\section*{Chlorine on silicon (111): does the bond clear the gap?}

A dangling silicon hybrid with its energy in the band gap puts a surface state there. Bonding it to a chlorine orbital replaces that state by a bonding and an antibonding level. This page derives the coupling needed to place both levels outside the gap, and applies the result to a bulk surface and to a confined channel.

\subsection*{Problem}

An ideal, unreconstructed silicon (111) surface has one dangling hybrid per surface atom, directed along the surface normal. A chlorine atom sits directly above each such silicon atom. Use the isolated surface-bond model:
\begin{itemize}
\item Each Si--Cl pair is treated separately, without coupling to the back bonds or to neighbouring pairs.
\item The basis is orthonormal and consists of the silicon hybrid and the three chlorine 3p orbitals.
\item The hybrid and the bond Hamiltonian are axially symmetric about the normal, and the three 3p orbitals have the same energy $\varepsilon_t$.
\end{itemize}

Energies are measured from the bulk valence-band edge, so $E_v=0$. The gap counts as clear when no level of the pair satisfies $E_v\le E\le E_c$.

\begin{tabular}{lll}
Quantity & Value & Origin \\
\hline
Gap $E_g=E_c-E_v$ at 300 K & 1.12 eV & compiled value, Wing 2021 \\
Hybrid energy $\varepsilon_h$ & 0.40 eV & assumed \\
Chlorine 3p energy $\varepsilon_t$ & $-$4.0 eV & assumed \\
Coupling $|V|$, regular site & 3.0 eV & assumed \\
Coupling $|V_w|$, weak site & 1.5 eV & assumed \\
Confinement shift of $E_c$, upward & 0.20 eV & assumed \\
Confinement shift of $E_v$, downward & 0.10 eV & assumed \\
\end{tabular}

\begin{enumerate}
\item[(a)] Derive the condition for a clear gap and find the threshold coupling.
\item[(b)] Find the levels at the regular site and the upper level at the weak site.
\item[(c)] The same surface bounds a thin silicon sheet whose band edges are shifted by confinement as listed. The orbital energies and the coupling keep their values relative to the bulk $E_v$. Is the gap still clear at the regular site?
\item[(d)] In the bulk case, let $\varepsilon_h$ vary from site to site anywhere within the gap. Which coupling clears the gap at every site?
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Condition and threshold.}
Let $z$ be the surface normal. The hybrid is even under the reflection $x\to-x$, while the $p_x$ orbital is odd, so their coupling vanishes. The same argument holds for $p_y$. These two orbitals remain at $\varepsilon_t$, which lies below $E_v$ with the data given. What remains is the hybrid and the $p_z$ orbital:
\begin{equation}
H=\begin{pmatrix}\varepsilon_h & V\\ V & \varepsilon_t\end{pmatrix},\qquad V\ \text{real},\quad V\neq 0 .
\end{equation}
Its levels are the zeros of
\begin{equation}
p(E)=\det(H-E)=(E-\varepsilon_h)(E-\varepsilon_t)-V^2 ,
\end{equation}
which are
\begin{equation}
E_\pm=\frac{\varepsilon_h+\varepsilon_t}{2}\pm\sqrt{\left(\frac{\varepsilon_h-\varepsilon_t}{2}\right)^2+V^2}.
\label{eq:levels}
\end{equation}

The parabola $p(E)$ opens upward, so $p(E)<0$ holds exactly for $E_-<E<E_+$. Since $p(\varepsilon_h)=-V^2<0$, the hybrid energy lies between the two levels. Now use the premise that the hybrid starts in the gap, $E_v\le\varepsilon_h\le E_c$. The gap is then an interval containing a point between the levels. It is free of both levels exactly when both its ends also lie between them, that is, when $p(E_v)<0$ and $p(E_c)<0$:
\begin{equation}
V^2>(E_c-\varepsilon_h)(E_c-\varepsilon_t)
\quad\text{and}\quad
V^2>(E_v-\varepsilon_h)(E_v-\varepsilon_t).
\label{eq:condition}
\end{equation}

The premise on $\varepsilon_h$ is needed for the equivalence. If both orbitals lie below $E_v$ and $V^2<(E_v-\varepsilon_h)(E_v-\varepsilon_t)$, both levels lie below $E_v$. The gap is then clear although the second inequality fails.

For the data given, the two products are
\begin{equation}
\begin{aligned}
(E_c-\varepsilon_h)(E_c-\varepsilon_t)
&=(0.720\ \mathrm{eV})(5.12\ \mathrm{eV})
=3.69\ \mathrm{eV}^2,\\
(E_v-\varepsilon_h)(E_v-\varepsilon_t)
&=-1.60\ \mathrm{eV}^2 .
\end{aligned}
\end{equation}
The second product is negative, so every real coupling meets the second inequality. The conduction-band edge sets the threshold:
\begin{equation}
V_{\min}=\sqrt{(E_c-\varepsilon_h)(E_c-\varepsilon_t)}
=1.92\ \mathrm{eV}.
\label{eq:threshold}
\end{equation}
At $|V|=V_{\min}$ the antibonding level coincides with $E_c$; a clear gap requires $|V|>V_{\min}$. The regular site meets this condition and the weak site does not.

\paragraph{(b) Levels.}
At the regular site, Eq.~\eqref{eq:levels} gives
\begin{equation}
E_-=-5.52\ \mathrm{eV},\qquad
E_+=1.92\ \mathrm{eV}.
\end{equation}
The bonding level lies below $E_v$, and the antibonding level lies 0.800 eV above $E_c$.

The electron count agrees with a clear gap. In the neutral pair the hybrid contributes one electron and the chlorine 3p shell five. These six electrons fill the bonding level and the two unmixed 3p orbitals, all below $E_v$. The antibonding level is empty in this ground state.

At the weak site the upper level is
\begin{equation}
E_+^{(w)}=0.863\ \mathrm{eV},
\end{equation}
which is 0.257 eV below $E_c$. The bond has moved the surface state upward from $\varepsilon_h$, but has left it in the gap.

The levels of the Si–Cl pair are compared with the bulk band edges as the coupling $|V|$ varies, with $\varepsilon_h=0.400$ eV and $\varepsilon_t=-4$ eV held fixed. The antibonding level rises through the gap and crosses $E_c$ at $V_{\min}=1.92$ eV, while the bonding level and the unmixed 3p orbitals stay below $E_v$ throughout.

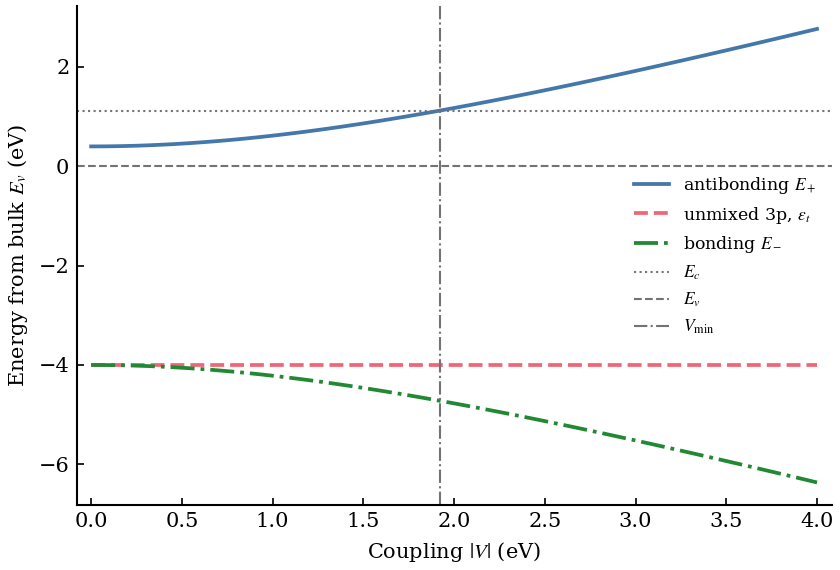

\paragraph{(c) Confined channel.}
The shifted edges are
\begin{equation}
E_c'=1.32\ \mathrm{eV},\qquad
E_v'=-0.100\ \mathrm{eV}.
\end{equation}
The wider gap still contains $\varepsilon_h$, so condition \eqref{eq:condition} applies with the new edges. Because $\varepsilon_t<E_v'<\varepsilon_h$, the valence-edge product remains negative. The threshold becomes
\begin{equation}
V_{\min}'=\sqrt{(E_c'-\varepsilon_h)(E_c'-\varepsilon_t)}
=2.21\ \mathrm{eV}.
\end{equation}
Both factors under the root grow as the conduction edge rises, so confinement raises the threshold. The regular site still exceeds it, and the two unmixed 3p orbitals still lie below $E_v'$. The gap is clear.

The largest tolerable shift follows directly from the levels. With fixed orbital energies and coupling, the conduction edge must remain below $E_+$, so its upward shift must be less than
\begin{equation}
E_+-E_c=0.800\ \mathrm{eV}.
\end{equation}
On the valence side, the unmixed orbitals set the limit, since $E_-<\varepsilon_t$. The downward shift must be less than $E_v-\varepsilon_t=4.0\ \mathrm{eV}$.

\paragraph{(d) Variable hybrid energy.}
Return to the bulk edges and keep $\varepsilon_t<E_v$. For any $\varepsilon_h$ in the gap, the valence-edge product is zero or negative. The conduction-edge product decreases as $\varepsilon_h$ rises, so its largest value occurs at $\varepsilon_h=E_v$. Every site is therefore clear exactly when
\begin{equation}
|V|>V_{\mathrm{all}}=\sqrt{E_g(E_c-\varepsilon_t)}
=2.39\ \mathrm{eV}.
\end{equation}
The regular coupling of 3.0 eV exceeds this value. In this model it clears the bulk gap wherever in the gap the hybrid starts.

\subsection*{Results}

\begin{tabular}{ll}
Quantity & Value \\
\hline
Threshold, bulk edges & 1.92 eV \\
Threshold, confined channel & 2.21 eV \\
Threshold for every $\varepsilon_h$ in the bulk gap & 2.39 eV \\
Upper level, regular site & 1.92 eV \\
Upper level, weak site & 0.863 eV \\
\end{tabular}

These values belong to the model with the assumed orbital energies, couplings and confinement shifts. The bulk gap is the compiled silicon value.